ASYMPTOTIC POTENTIAL OF A TWO-ELECTRON ION: QUADRUPOLE AND NON-ADIABATIC TERMS

Question. A nucleus of charge Z binds one electron in 1s and a second one in an outer orbital χ with quantum numbers n and l ≥ 2. Show that the polarisation of the core shifts the energy by

δE = −(α₁/2)⟨r⁻⁴⟩ − ((α₂ − 6β₁)/2)⟨r⁻⁶⟩ + …,

find α₁, α₂ and β₁, and evaluate the shift for Be²⁺ 1s7i.

SOLUTION

Premises and conventions

Atomic units are used. The nucleus is a fixed point charge and the motion is non-relativistic. The inner electron has position s, the outer one position r, and ω is the angle between s and r. Four premises define the problem:
(i) exchange is omitted, so singlet and triplet have the same shift;
(ii) the multipole expansion for s < r is used at all distances, so penetration is omitted;
(iii) the energy is taken to second order in the interaction V;
(iv) terms are kept through the inverse sixth power of r.

With q = Z − 1 the Hamiltonian is H = h₁ + h₂ + V, where

h₁ = −½∇ₛ² − Z/s,
h₂ = −½∇ᵣ² − q/r,
V = 1/|r − s| − 1/r = Σ_{k≥1} sᵏ Pₖ(cos ω)/rᵏ⁺¹.

The core ground state φ ∝ exp(−Zs) has energy e₀ = −Z²/2. The outer orbital has energy ε = −q²/(2n²). Brackets ⟨ ⟩ are averages over χ, and ⟨ ⟩₀ are averages over φ.

Step 1. Projecting out the excited core states

The density φ² is spherical, and Pₖ with k ≥ 1 averages to zero over the sphere. Hence ⟨φ|V|φ⟩ = 0: the first-order shift vanishes, and every intermediate state of second order has an excited core. Let c label these core states, continuum included, with Δ_c = e_c − e₀, and let K = h₂ − ε. Then

δE = −Σ_c ⟨χ| V₀c (Δ_c + K)⁻¹ V_c0 |χ⟩, with V_c0 = ⟨c|V|φ⟩.

A core state reached through the multipole k has angular momentum k, so different multipoles do not interfere. The operator acting on χ is a scalar under rotations, so it does not mix degenerate orbitals of different l.

The dipole part of V is s·U with U = r/r³ (vector r in the numerator). Let ν label the radial core p states and d_ν = ⟨ν p_z|s_z|φ⟩. The dipole shift is

δE₁ = −Σ_ν d_ν² Σ_j ⟨χ|U_j (Δ_ν + K)⁻¹ U_j|χ⟩.

Step 2. Separating the adiabatic part

Multiplication by Δ + K verifies the identity

(Δ + K)⁻¹ = Δ⁻¹ − Δ⁻²K + Δ⁻²K(Δ + K)⁻¹K.

Define

αₖ = 2 Σ_c |⟨c|sᵏPₖ(cos θ)|φ⟩|²/Δ_c,
β₁ = Σ_ν d_ν²/Δ_ν².

Since Σ_j U_j² = r⁻⁴, the identity gives

δE₁ = −(α₁/2)⟨r⁻⁴⟩ + β₁ Σ_j ⟨χ|U_j K U_j|χ⟩ + ρ₁,
ρ₁ = −Σ_ν (d_ν²/Δ_ν²) Σ_j ⟨K U_jχ|(Δ_ν + K)⁻¹|K U_jχ⟩.

For the quadrupole, the term Δ⁻¹ alone gives −(α₂/2)⟨r⁻⁶⟩.

Step 3. The first non-adiabatic term

Because Kχ = 0,

⟨[U_j,[h₂,U_j]]⟩ = 2⟨χ|U_j K U_j|χ⟩.

The kinetic energy gives [h₂,U_j] = −½(∇²U_j) − ∇U_j·∇, so the double commutator equals |∇U_j|². The surface terms at the origin vanish for l ≥ 2. Therefore

Σ_j ⟨χ|U_j K U_j|χ⟩ = ½ Σ_j ⟨|∇U_j|²⟩.

With ∂ᵢU_j = δᵢⱼ/r³ − 3rᵢrⱼ/r⁵, the sum of squares over i and j is (3 − 6 + 9)/r⁶ = 6/r⁶. The term is thus +3β₁⟨r⁻⁶⟩. It is positive because β₁ is a sum of squares.

Step 4. The core coefficients

The sums over c follow from the function Fₖ that solves

(h₁ − e₀)Fₖφ = sᵏPₖφ.

Projection on ⟨c| gives ⟨c|Fₖφ⟩ = ⟨c|sᵏPₖ|φ⟩/Δ_c, hence

αₖ = 2⟨sᵏPₖFₖ⟩₀ and β₁ = ⟨F₁²⟩₀.

Insert Fₖ = (a sᵏ⁺¹ + b sᵏ)Pₖ. Since φ ∝ exp(−Zs), the equation becomes ∇²Fₖ − 2Z ∂Fₖ/∂s = −2sᵏPₖ, or

2(k+1)a sᵏ⁻¹ − 2Z(k+1)a sᵏ − 2Zkb sᵏ⁻¹ = −2sᵏ.

Comparing powers gives a = 1/((k+1)Z) and b = 1/(kZ²). Thus

F₁ = (s²/(2Z) + s/Z²) cos θ,
F₂ = (s³/(3Z) + s²/(2Z²)) P₂(cos θ).

The angular average of Pₖ² is 1/(2k+1), and ⟨sᵖ⟩₀ = (p+2)!/(2(2Z)ᵖ), so

⟨s²⟩₀ = 3/Z², ⟨s³⟩₀ = 15/(2Z³), ⟨s⁴⟩₀ = 45/(2Z⁴), ⟨s⁵⟩₀ = 315/(4Z⁵).

The coefficients are

α₁ = (2/3)[⟨s³⟩₀/(2Z) + ⟨s²⟩₀/Z²] = 9/(2Z⁴),
α₂ = (2/5)[⟨s⁵⟩₀/(3Z) + ⟨s⁴⟩₀/(2Z²)] = 15/Z⁶,
β₁ = (1/3)[⟨s⁴⟩₀/(4Z²) + ⟨s³⟩₀/Z³ + ⟨s²⟩₀/Z⁴] = 43/(8Z⁶).

Step 5. Result

Collecting the terms gives

δE = −(α₁/2)⟨r⁻⁴⟩ − ((α₂ − 6β₁)/2)⟨r⁻⁶⟩ + …
   = −(9/(4Z⁴))⟨r⁻⁴⟩ + (69/(8Z⁶))⟨r⁻⁶⟩ + ….

The quadrupole contributes −15/(2Z⁶) and the non-adiabatic term +129/(8Z⁶) to the last coefficient. The net r⁻⁶ term is therefore repulsive.

Step 6. The remainder and the character of the series

Take a circular orbital, l = n − 1, with radial function u ∝ rⁿexp(−qr/n). The vector U changes l by one unit. The states l − 1 and l + 1 receive the weights l/(2l+1) and (l+1)/(2l+1). Letting K act on u/r² in these two channels gives uA and uB, with

A = (n−2)/r⁴ − 2q/(nr³),
B = 3(n−1)/r⁴ − 2q/(nr³).

Hence

N = Σ_j ‖K U_jχ‖² = ⟨l A² + (l+1) B²⟩/(2l+1).

The lowest core excitation has Δ = 3Z²/8, and the lowest outer level in the two channels is −q²/(2l²). So Δ_ν + K is at least

D = 3Z²/8 − q²/(2l²) + q²/(2n²) > 0,

and the dipole remainder obeys −β₁N/D ≤ ρ₁ ≤ 0.

For these orbitals

⟨r⁻ᵖ⟩ = (2q/n)ᵖ (2n−p)!/(2n)!,

which tends to (q/n²)ᵖ for large n. Both parts of A and B then scale as (q/n)(q/n²)³, so N scales as the inverse seventh power of the radius n²/q. In the quadrupole part, the term with one K is again an average of squared gradients, of order r⁻⁸. The adiabatic octupole term is also of order r⁻⁸.

The series cannot be summed to all orders. Its adiabatic terms −(αₖ/2)⟨r⁻²ᵏ⁻²⟩ have αₖ > 0, while the radial density starts as r²ˡ⁺². The average therefore diverges at the origin for k ≥ l + 1. The expansion is an asymptotic one and is used in truncated form.

Step 7. Be²⁺ 1s7i

Here Z = 4, q = 3, n = 7 and l = 6, a circular orbital. The averages are

⟨r⁻⁴⟩ = 2.247 × 10⁻⁵ a₀⁻⁴,
⟨r⁻⁶⟩ = 1.834 × 10⁻⁷ a₀⁻⁶.

Multiplying energies in hartree by E_h/(hc) gives the contributions as wavenumbers:

dipole, adiabatic: −0.04334 cm⁻¹
quadrupole, adiabatic: −7.37 × 10⁻⁵ cm⁻¹
dipole, first non-adiabatic: 1.58 × 10⁻⁴ cm⁻¹
net r⁻⁶ term: 8.48 × 10⁻⁵ cm⁻¹

The sum is

δE/(hc) = −0.04326 cm⁻¹,

measured from the unperturbed energy −Z²/2 − q²/(2n²). The net r⁻⁶ term reduces the binding by the dipole polarisation. The dipole remainder ρ₁ is negative or zero, and its magnitude is at most 8.59 × 10⁻⁶ cm⁻¹, which is smaller than the net r⁻⁶ term.

The bound on |ρ₁| falls more steeply with n than the net r⁻⁶ term and crosses it between n = 4 and n = 5. The curves show the magnitudes of these two quantities and of the adiabatic dipole term for circular orbitals, l = n − 1, at fixed Z = 4; only their values at integer n belong to orbitals. At n = 4 the bound therefore does not ensure that the remainder is smaller than the net r⁻⁶ term, whereas from n = 5 on it does.

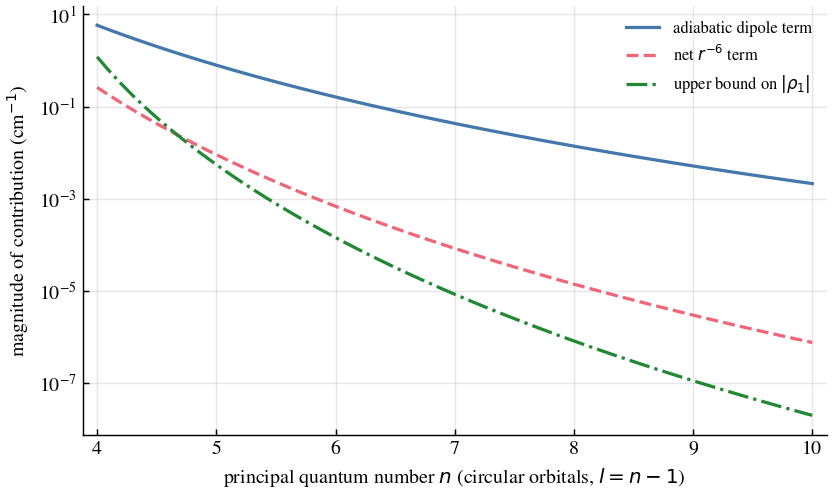

